# De Gennes scaling of the depression of $T_c$ by rare-earth ions

## Statement

A rare-earth ion with spin $\mathbf S$, placed at the origin, couples to a conduction electron through the contact exchange interaction

$$H_{\rm ex}=I\,\mathbf S\cdot\boldsymbol\sigma\,\delta(\mathbf r). \tag{1}$$

Let such ions, each in a multiplet of total angular momentum $J$ and Landé factor $g_J$, be dissolved with number density $n$ in an s-wave superconductor. The host has the transition temperature $T_{c0}$ and the density of states $N(0)$ per spin. Under premises P1–P6 below, four results hold.

**Pair-breaking energy.** The ions act on the transition through the energy

$$\Gamma=2\pi nN(0)I^2G,\qquad G=(g_J-1)^2J(J+1). \tag{2}$$

The number $G$ is the de Gennes factor. For an ion without orbital angular momentum it equals $S(S+1)$.

**Transition temperature.** $T_c$ obeys the Abrikosov–Gor'kov equation

$$\ln\frac{T_{c0}}{T_c}=\psi\!\left(\frac12+\frac{\Gamma}{2\pi k_BT_c}\right)-\psi\!\left(\frac12\right). \tag{3}$$

**Initial slope.** In the dilute limit,

$$k_B\left.\frac{dT_c}{dn}\right|_{n=0}=-\frac{\pi^2}{2}\,N(0)\,I^2\,(g_J-1)^2J(J+1). \tag{4}$$

**Scaling.** For a series of ions in one host, $T_c$ depends on the species and the density through the product $nG$. It reaches zero at the critical density

$$n_c=\frac{k_BT_{c0}}{4e^{\gamma}N(0)I^2G}. \tag{5}$$

## Conventions

Angular momenta are measured in units of $\hbar$. The components of $\boldsymbol\sigma$ are the Pauli matrices, so the electron spin is $\mathbf s=\boldsymbol\sigma/2$. The constant $I$ has the dimension of energy times volume. $N(0)$ counts states at the Fermi level per unit energy, per unit volume and for one spin direction.

The Matsubara frequencies $\omega_m=(2m+1)\pi k_BT$ are written as energies, and so is $\Gamma$. The digamma function is $\psi$, Euler's constant is $\gamma$, and $\psi(\tfrac12)=-\gamma-2\ln2$.

## Premises

**P1. Host.** The electrons occupy one isotropic band with energies $\xi_{\mathbf k}$ measured from the Fermi level. The Fermi energy is large compared with the other electronic energies of the problem. Accordingly $\int d^3k/(2\pi)^3$ is replaced by $N(0)\int d\xi$, with constant $N(0)$ and symmetric limits that tend to infinity.

**P2. Pairing.** A contact attraction of strength $V>0$ forms spin-singlet pairs. It is treated in mean-field theory with a uniform order parameter $\Delta$, and it acts for $|\omega_m|<E_D$. The weak-coupling limit is taken, in which $E_D/k_BT_{c0}$ and $E_D/\Gamma$ tend to infinity. The ions leave $V$, $E_D$ and $N(0)$ unchanged. $T_c$ is the temperature at which the gap equation, linearised in $\Delta$, has a nonzero solution.

**P3. Ion.** The 4f shell obeys Russell–Saunders coupling, $\mathbf J=\mathbf L+\mathbf S$, and its state space is restricted to one multiplet $(L,S,J)$ with $J>0$. The $2J+1$ states are degenerate and equally populated. There is no crystal field, no applied magnetic field and no coupling between ions.

**P4. Disorder.** The positions of the ions are independent and uniformly distributed. Each ion acts through Eq. (1) and through a spin-independent potential $U\delta(\mathbf r)$.

**P5. Born approximation.** The electron self-energy is taken to second order in the potential of a single ion, with the disorder-averaged Green function as the internal line. Terms of higher order at one ion are dropped, as are diagrams in which the lines of different ions cross. 

**P6. Series.** Where different ions are compared, $I^2$ has the same value for all of them.

## Proof

### Step 1. Projection of the spin onto the multiplet

Let $\Pi$ be the projector onto the multiplet of P3. The spin $\mathbf S$ is a vector operator under the rotations generated by $\mathbf J$. By the Wigner–Eckart theorem, its matrix elements within one multiplet are proportional to those of $\mathbf J$:

$$\Pi\,\mathbf S\,\Pi=a\,\mathbf J\,\Pi. \tag{6}$$

To find the constant $a$, take the scalar product with $\mathbf J$, which commutes with $\Pi$. This gives $\Pi\,(\mathbf S\cdot\mathbf J)\,\Pi=aJ(J+1)\Pi$. Squaring $\mathbf L=\mathbf J-\mathbf S$ gives $2\,\mathbf S\cdot\mathbf J=\mathbf J^2+\mathbf S^2-\mathbf L^2$, and each operator on the right has a definite value in the multiplet. Hence

$$a=\frac{J(J+1)+S(S+1)-L(L+1)}{2J(J+1)}. \tag{7}$$

The Landé factor is defined, with the electron g-factor set to 2, by $\Pi(\mathbf L+2\mathbf S)\Pi=g_J\mathbf J\,\Pi$. Since $\mathbf L+2\mathbf S=\mathbf J+\mathbf S$, it follows that $g_J=1+a$. Within the multiplet, the spin in Eq. (1) is therefore replaced by

$$\tilde{\mathbf S}=(g_J-1)\,\mathbf J. \tag{8}$$

For $L=0$ one has $J=S$, and Eq. (7) gives $a=1$, so that $\tilde{\mathbf S}=\mathbf S$.

### Step 2. Averages over the states of the ion

By P3, the thermal average of an operator of the ion is its trace over the multiplet divided by $2J+1$. This trace is invariant under rotations. The average of a vector therefore vanishes, and the average of a second-rank tensor is a multiple of $\delta^{\alpha\beta}$. The multiple is fixed by $\mathbf J^2=J(J+1)$:

$$\langle J^\alpha\rangle=0,\qquad\langle J^\alpha J^\beta\rangle=\tfrac13J(J+1)\,\delta^{\alpha\beta}. \tag{9}$$

With Eq. (8) and the definition of $G$ in Eq. (2), this becomes

$$\langle\tilde S^\alpha\rangle=0,\qquad\langle\tilde S^\alpha\tilde S^\beta\rangle=\tfrac13G\,\delta^{\alpha\beta}. \tag{10}$$

Each Pauli matrix squares to the unit matrix. The average over the ion thus leaves a multiple of the unit matrix in the spin space of the electron:

$$\big\langle(\tilde{\mathbf S}\cdot\boldsymbol\sigma)^2\big\rangle=\tfrac13G\sum_\alpha(\sigma^\alpha)^2=G. \tag{11}$$

The noncommuting character of the components of $\mathbf J$ is contained in this result. The operator identity is $(\mathbf J\cdot\boldsymbol\sigma)^2=J(J+1)-\mathbf J\cdot\boldsymbol\sigma$, and its last term, which comes from the commutators, averages to zero by Eq. (9).

The Hamiltonian of the free ion is a constant within the multiplet, so $\tilde{\mathbf S}$ has no time dependence in the interaction picture. Equation (10) is symmetric in $\alpha$ and $\beta$, so the time-ordered correlation function has the same value for both orders of the two times. A constant correlation function transfers no energy. In second order the ion therefore scatters elastically, like a static random vector with the moments (10).

### Step 3. The exchange scattering rate

Take plane waves normalised in a volume $\mathcal V$. An electron with spin projection $s$ meets an ion in the state $M$ and leaves with projection $s'$, while the ion goes to $M'$. The matrix element of Eq. (1) has the modulus $|I\langle M's'|\tilde{\mathbf S}\cdot\boldsymbol\sigma|Ms\rangle|/\mathcal V$.

There are $n\mathcal V$ ions, and their rates add because their positions are independent. For each $s'$ the density of final electron states is $\mathcal VN(0)$. Fermi's golden rule, averaged over $M$, gives the rate

$$W=\frac{2\pi}{\hbar}\,nN(0)I^2\,\frac1{2J+1}\sum_{M,M',s'}\big|\langle M's'|\tilde{\mathbf S}\cdot\boldsymbol\sigma|Ms\rangle\big|^2 .$$

The sum over $M'$ and $s'$ runs over a complete set of the restricted state space. It yields the diagonal element of $(\tilde{\mathbf S}\cdot\boldsymbol\sigma)^2$, whose average over $M$ is given by Eq. (11). Hence

$$\hbar W=2\pi nN(0)I^2G=\Gamma. \tag{12}$$

The components $\alpha=x,y$ in Eq. (11) reverse the electron spin and supply two thirds of $\Gamma$. The component $\alpha=z$ preserves it and supplies the remaining third. The same calculation for the potential $U$ gives the energy $\Gamma_0=2\pi nN(0)U^2$. The next three steps show that the whole of $\Gamma$, and no part of $\Gamma_0$, enters the equation for $T_c$.

### Step 4. Nambu representation

Collect the electron field operators $c_s(\mathbf r)$ in the spinor

$$\Psi=\big(c_\uparrow,\;c_\downarrow,\;c_\downarrow^\dagger,\;-c_\uparrow^\dagger\big)^{\rm T}.$$

Let the Pauli matrices $\tau_1,\tau_2,\tau_3$ act between the upper and the lower pair of components, and let $\boldsymbol\sigma$ act within each pair. Up to a constant, the mean-field Hamiltonian is $\tfrac12\int d^3r\,\Psi^\dagger\hat H\Psi$. For real $\Delta=-V\langle c_\downarrow c_\uparrow\rangle$, the pure host has

$$\hat H_0=\xi\,\tau_3+\Delta\,\tau_1. \tag{13}$$

A one-electron term with spin matrix $h$ appears unchanged in the upper block. In the lower block it appears as $-\sigma^yh^{\rm T}\sigma^y$. The minus sign and the transposition come from anticommuting the field operators, and the factors $\sigma^y$ come from the order and signs of the lower components.

For $h=U$ the lower block is $-U$. For the exchange term, the identity $\sigma^y\boldsymbol\sigma^{\rm T}\sigma^y=-\boldsymbol\sigma$ supplies a second minus sign, so the lower block equals the upper one. The scattering vertex of one ion is therefore

$$\hat v=U\,\tau_3+I\,\tilde{\mathbf S}\cdot\boldsymbol\sigma. \tag{14}$$

The potential term anticommutes with the pairing matrix $\tau_1$, whereas the exchange term commutes with it.

Let $\hat{\mathcal G}(\xi,\omega_m)$ be the disorder-averaged Green function, which equals $(i\omega_m-\hat H_0)^{-1}$ in the pure host. Since $\langle\Psi^\dagger\tau_1\Psi\rangle=4\langle c_\downarrow c_\uparrow\rangle$, the definition of $\Delta$ becomes the gap equation

$$\Delta=-\frac V4\,k_BT\sum_{|\omega_m|<E_D}N(0)\int d\xi\;{\rm Tr}\big[\tau_1\hat{\mathcal G}(\xi,\omega_m)\big], \tag{15}$$

where the trace runs over all four components.

### Step 5. The self-energy

The first-order self-energy is $n\langle\hat v\rangle=nU\tau_3$, because $\langle\tilde{\mathbf S}\rangle=0$. It shifts the chemical potential and is absorbed in $\xi$.

The second-order self-energy $\hat\Sigma$ of a contact potential does not depend on momentum. By Step 2 its internal line carries the external frequency, written $\omega$ from here on. Dyson's equation $\hat{\mathcal G}^{-1}=i\omega-\hat H_0-\hat\Sigma$ is solved with the trial form $\hat{\mathcal G}^{-1}=i\tilde\omega-\xi\tau_3-\tilde\Delta\tau_1$. Because $\tau_1$ and $\tau_3$ anticommute, its inverse is

$$\hat{\mathcal G}=-\frac{i\tilde\omega+\xi\tau_3+\tilde\Delta\tau_1}{\tilde\omega^2+\xi^2+\tilde\Delta^2}. \tag{16}$$

Write $\tilde\omega=R\cos\theta$ and $\tilde\Delta=R\sin\theta$ with $R>0$. In the integral over $\xi$, the term odd in $\xi$ vanishes by P1, and the rest follows from $\int d\xi/(\xi^2+R^2)=\pi/R$:

$$\hat K\equiv N(0)\int d\xi\,\hat{\mathcal G}=-\pi N(0)\,\big(i\cos\theta+\tau_1\sin\theta\big). \tag{17}$$

By P5, $\hat\Sigma=n\langle\hat v\hat K\hat v\rangle$. The cross terms between $U$ and $I$ are linear in $\tilde{\mathbf S}$ and average to zero. In the term proportional to $U^2$, the relation $\tau_3\tau_1\tau_3=-\tau_1$ reverses the sign of the pairing part of $\hat K$. In the term proportional to $I^2$, the vertex commutes with $\hat K$, and Eq. (11) gives $I^2G\hat K$. The sum is

$$\hat\Sigma=-\frac{\Gamma_0}{2}\big(i\cos\theta-\tau_1\sin\theta\big)-\frac{\Gamma}{2}\big(i\cos\theta+\tau_1\sin\theta\big). \tag{18}$$

This contains no matrices beyond those of the trial form, which is thus consistent. Comparing the coefficients of the unit matrix and of $\tau_1$ in Dyson's equation gives

$$\tilde\omega=\omega+\frac{\Gamma_0+\Gamma}{2}\cos\theta,\qquad\tilde\Delta=\Delta+\frac{\Gamma_0-\Gamma}{2}\sin\theta. \tag{19}$$

Multiply the first equation by $\sin\theta$ and the second by $\cos\theta$. Both left sides then equal $R\sin\theta\cos\theta$, and subtraction leaves

$$\Delta\cos\theta=(\omega+\Gamma\cos\theta)\sin\theta. \tag{20}$$

The potential scattering has cancelled, because $\Gamma_0$ enters both parts of Eq. (19) with the same sign. The exchange scattering enters them with opposite signs, and its two halves add to $\Gamma$.

### Step 6. The equation for the transition temperature

Insert Eq. (17) in Eq. (15), use ${\rm Tr}\,\tau_1^2=4$, and define $\lambda=N(0)V$. Equation (20) is unchanged under $\omega\to-\omega$, $\theta\to\pi-\theta$, so positive and negative frequencies contribute equally:

$$\Delta=2\pi\lambda k_BT\sum_{0<\omega_m<E_D}\sin\theta_m. \tag{21}$$

In the normal state $\tilde\Delta=0$ and $\tilde\omega$ has the sign of $\omega$, so $\theta=0$ for $\omega>0$. To first order in $\Delta$ one may set $\cos\theta=1$ in Eq. (20), which gives

$$\sin\theta_m=\frac{\Delta}{\omega_m+\Gamma}. \tag{22}$$

Put this in Eq. (21), cancel $\Delta$, and define $\rho=\Gamma/(2\pi k_BT_c)$. If $m_D$ is the number of positive frequencies below the cutoff, the condition for $T_c$ reads

$$\frac1\lambda=\sum_{m=0}^{m_D-1}\frac1{m+\frac12+\rho}=\psi\!\left(m_D+\tfrac12+\rho\right)-\psi\!\left(\tfrac12+\rho\right). \tag{23}$$

The second equality follows from the recurrence $\psi(z+1)=\psi(z)+1/z$.

The integer $m_D$ differs from $E_D/(2\pi k_BT_c)$ by at most $\tfrac12$. In the limit of P2, $m_D\to\infty$ and $\rho/m_D\to0$. Since $\psi(z)-\ln z\to0$ for $z\to\infty$, Eq. (23) becomes

$$\frac1\lambda=\ln\frac{E_D}{2\pi k_BT_c}-\psi\!\left(\tfrac12+\rho\right). \tag{24}$$

The pure host obeys the same equation with $\rho=0$ and $T_c=T_{c0}$, and by P2 it has the same $\lambda$ and $E_D$. Subtracting one equation from the other removes both constants and gives Eq. (3). The energy $\Gamma$ in it is that of Eq. (2), which proves the first two results.

### Step 7. The initial slope

The right side of Eq. (3) has the series representation

$$\psi\!\left(\tfrac12+\rho\right)-\psi\!\left(\tfrac12\right)=\sum_{m=0}^\infty\left[\frac1{m+\frac12}-\frac1{m+\frac12+\rho}\right].$$

For $\rho<\tfrac12$ each term can be expanded in powers of $\rho$. The sums needed are $\sum_m(m+\tfrac12)^{-2}=\pi^2/2$ and $\sum_m(m+\tfrac12)^{-3}=7\zeta(3)$, where $\zeta$ is the Riemann zeta function. Thus

$$\ln\frac{T_{c0}}{T_c}=\frac{\pi^2}{2}\rho-7\zeta(3)\rho^2+O(\rho^3). \tag{25}$$

Define the relative depression $d=1-T_c/T_{c0}$ and the variable $y=\pi\Gamma/(4k_BT_{c0})$, so that $\rho=2y/[\pi^2(1-d)]$. Through second order in $d$ and $y$, Eq. (25) reads

$$d+\frac{d^2}{2}=y+yd-\frac{28\zeta(3)}{\pi^4}\,y^2 .$$

The first order gives $d=y$. Inserting this in the quadratic terms gives

$$\frac{T_{c0}-T_c}{T_{c0}}=y+by^2+O(y^3),\qquad b=\frac12-\frac{28\zeta(3)}{\pi^4}, \tag{26}$$

where $b$ has the value 0.154. The linear term states that $k_B(T_{c0}-T_c)=\pi\Gamma/4$ to first order in $\Gamma$. With $d\Gamma/dn$ from Eq. (2),

$$k_B\left.\frac{dT_c}{dn}\right|_{n=0}=-\frac\pi4\cdot2\pi N(0)I^2G=-\frac{\pi^2}{2}N(0)I^2(g_J-1)^2J(J+1).$$

This proves Eq. (4). The slope is independent of the sign of $I$, and by P6 the slopes of two ions stand in the ratio of their de Gennes factors.

The numerical coefficient is tied to the conventions. If the interaction is written $-\mathcal J\,\mathbf S\cdot\mathbf s\,\delta(\mathbf r)$, then $I=-\mathcal J/2$, and the right side of Eq. (4) becomes $-(\pi^2/8)N(0)\mathcal J^2G$. If the density of states of both spins, $2N(0)$, is used as the parameter, the coefficient is halved in either form.

### Step 8. The whole curve and the critical density

Let $t=T_c/T_{c0}$. Equation (3) and the definition of $\rho$ give the solution in parametric form:

$$t(\rho)=\exp\!\left[\psi\!\left(\tfrac12\right)-\psi\!\left(\tfrac12+\rho\right)\right],\qquad\Gamma(\rho)=2\pi k_BT_{c0}\,\rho\,t(\rho). \tag{27}$$

The derivative $\psi'(\tfrac12+\rho)=\sum_m(m+\tfrac12+\rho)^{-2}$ is positive, and $\psi$ grows without bound. Hence $t$ falls monotonically from 1 to 0 as $\rho$ runs from 0 to infinity.

The function $(u+\rho)^{-2}$ is strictly convex for $u>0$. Its value at the midpoint of the interval from $m$ to $m+1$ is therefore less than its integral over that interval. Summing over $m$ gives $\psi'(\tfrac12+\rho)<\int_0^\infty du\,(u+\rho)^{-2}=1/\rho$, so that

$$\frac{d\ln\Gamma}{d\rho}=\frac1\rho-\psi'\!\left(\tfrac12+\rho\right)>0. \tag{28}$$

Thus $\Gamma$ rises monotonically with $\rho$. Its upper limit follows from $\rho\,e^{-\psi(1/2+\rho)}\to1$ for $\rho\to\infty$:

$$\Gamma_c=2\pi k_BT_{c0}\,e^{\psi(1/2)}=\frac{\pi k_BT_{c0}}{2e^\gamma}. \tag{29}$$

For each $\Gamma<\Gamma_c$ there is one transition temperature, which decreases as $\Gamma$ increases. For $\Gamma\ge\Gamma_c$, Eq. (3) has no solution with $T_c>0$. Setting $\Gamma=\Gamma_c$ in Eq. (2) gives Eq. (5).

Since $\Gamma/\Gamma_c=n/n_c$, Eq. (3) can be rewritten as

$$\ln\frac1t=\psi\!\left(\frac12+\frac{n/n_c}{4e^\gamma t}\right)-\psi\!\left(\frac12\right). \tag{30}$$

By P6 and Eq. (5), the product $n_cG$ is the same for all ions in a given host. The curves of $T_c$ against $nG$ therefore coincide, which proves the fourth result.

Multiplying Eqs. (4) and (5) eliminates $N(0)$, $I$ and $G$:

$$n_c\left|\frac{dT_c}{dn}\right|_{n=0}=\frac{\pi^2}{8e^\gamma}\,T_{c0}. \tag{31}$$

The critical density is thus 0.693 times the density at which the initial tangent reaches zero temperature.

### Step 9. The de Gennes factor in the second half of the 4f shell

Let the shell hold $\nu$ electrons, with $7\le\nu\le13$, and let the multiplet of P3 be the one selected by Hund's rules. Seven electrons fill the orbitals of one spin direction and carry no net orbital angular momentum. The other $\nu-7$ have the opposite spin and occupy the orbitals $m_l=3,2,\dots$ in descending order. The third rule selects the largest $J$. Hence

$$S=\frac{14-\nu}{2},\qquad L=\frac{(\nu-7)(14-\nu)}{2},\qquad J=L+S. \tag{32}$$

With $L=J-S$, the numerator of Eq. (7) reduces to $2S(J+1)$, so that

$$g_J-1=\frac SJ,\qquad G=\frac{S^2(J+1)}{J}=S(S+1)-\frac{SL}{J}. \tag{33}$$

The last form shows what the projection removes. Inserting $1=\Pi+(1-\Pi)$ between the two factors of $\mathbf S\cdot\mathbf S$ splits $S(S+1)$ into the part $G$ within the multiplet and the part $SL/J$ carried by matrix elements to other multiplets. The second part is excluded by P3, and it vanishes for the half-filled shell.

## Numerical illustration: a model of La with Gd, Tb, Dy, Ho or Er

The solutes are taken to be trivalent ions with the configurations $4f^\nu$, where the assumed electron numbers $\nu$ are 7 for Gd, 8 for Tb, 9 for Dy, 10 for Ho and 11 for Er. Equations (32), (7) and (2) give their quantum numbers and de Gennes factors. The last column is the squared magnetic moment in units of the squared Bohr magneton.

| Ion | $\nu$ | $S$ | $L$ | $J$ | $g_J-1$ | $G$ | $G/G_{\rm Gd}$ | $g_J^2J(J+1)$ |
|---|---|---|---|---|---|---|---|---|
| Gd | 7 | 7/2 | 0 | 7/2 | 1 | 15.75 | 1 | 63.0 |
| Tb | 8 | 3 | 3 | 6 | 1/2 | 10.50 | 0.667 | 94.5 |
| Dy | 9 | 5/2 | 5 | 15/2 | 1/3 | 7.08 | 0.450 | 113.3 |
| Ho | 10 | 2 | 6 | 8 | 1/4 | 4.50 | 0.286 | 112.5 |
| Er | 11 | 3/2 | 6 | 15/2 | 1/5 | 2.55 | 0.162 | 91.8 |

Let $\Omega$ be the volume per host atom and $x=n\Omega$ the atomic fraction of solute. Define the density of states per atom and spin, $N_a=N(0)\Omega$, and the exchange energy $I_a=I/\Omega$. Then $nN(0)I^2=xN_aI_a^2$, and $\Omega$ drops out of Eqs. (2), (4) and (5):

$$\Gamma=2\pi xN_aI_a^2G,\qquad k_B\left.\frac{dT_c}{dx}\right|_{x=0}=-\frac{\pi^2}{2}N_aI_a^2G,\qquad x_c=\frac{k_BT_{c0}}{4e^\gamma N_aI_a^2G}. \tag{34}$$

Lanthanum is represented by a model host with three assumed parameters: a transition temperature $T_{c0}$ of 6 K, a density of states $N_a$ of 0.5 per eV, and an exchange energy $I_a$ of 25 meV for all five ions. The energies, temperatures and critical fractions below are those of this model. The solute fraction $x$ is 1.0 percent.

For Gd, which has the largest $G$ of the five, Eq. (34) gives a pair-breaking energy of 0.309 meV, below the critical value of 0.456 meV from Eq. (29). The initial slope $dT_c/dx$ is −282 K, so the linear law predicts a depression of 2.82 K.

The table lists these quantities for all five ions, together with the transition temperature obtained by solving Eq. (3) numerically.

| Ion | $\Gamma$ (meV) | $T_{c0}-T_c$, linear law (K) | $T_{c0}-T_c$, Eq. (3) (K) | $T_c$, Eq. (3) (K) | $x_c$ (percent) |
|---|---|---|---|---|---|
| Gd | 0.309 | 2.82 | 3.15 | 2.85 | 1.47 |
| Tb | 0.206 | 1.88 | 2.00 | 4.00 | 2.21 |
| Dy | 0.139 | 1.27 | 1.32 | 4.68 | 3.28 |
| Ho | 0.0884 | 0.805 | 0.824 | 5.18 | 5.16 |
| Er | 0.0501 | 0.456 | 0.462 | 5.54 | 9.11 |

The depression decreases from Gd to Er in the order of $G$. Gd has the smallest magnetic moment of the five ions and produces the largest depression, because Eq. (1) couples to the projected spin $(g_J-1)\mathbf J$, whereas the moment is proportional to $g_J\mathbf J$.

The reduced transition temperature $T_c/T_{c0}$ is plotted against $n/n_c=x/x_c$, so that Eq. (30) gives one curve for all ions, and the points mark the five ions of the model at the same solute fraction of 1.0 percent. The linear law is the initial tangent, $1-0.693\,n/n_c$, which would reach zero only at $n/n_c$ = 1.44, whereas the full solution bends below it and vanishes at $n=n_c$. Er lies almost on the tangent, while Gd, at $n/n_c$ = 0.68, lies visibly below it.

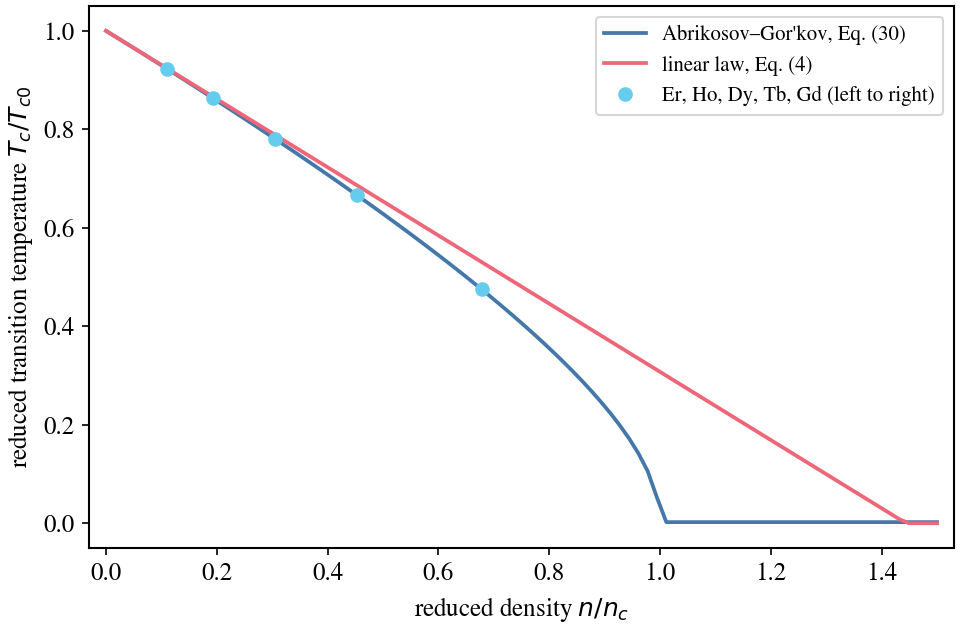

In the linear law the depressions by Gd and Er stand in the ratio $G_{\rm Gd}/G_{\rm Er}$, which is 6.18 whatever the three host parameters. The solution of Eq. (3) exceeds the linear depression by 12 percent for Gd and by 1.2 percent for Er, which raises the ratio at equal concentration to 6.82. At equal values of $xG$ the transition temperatures coincide by Eq. (30): the model with 6.18 percent Er has the same $T_c$, 2.85 K, as the model with 1.0 percent Gd.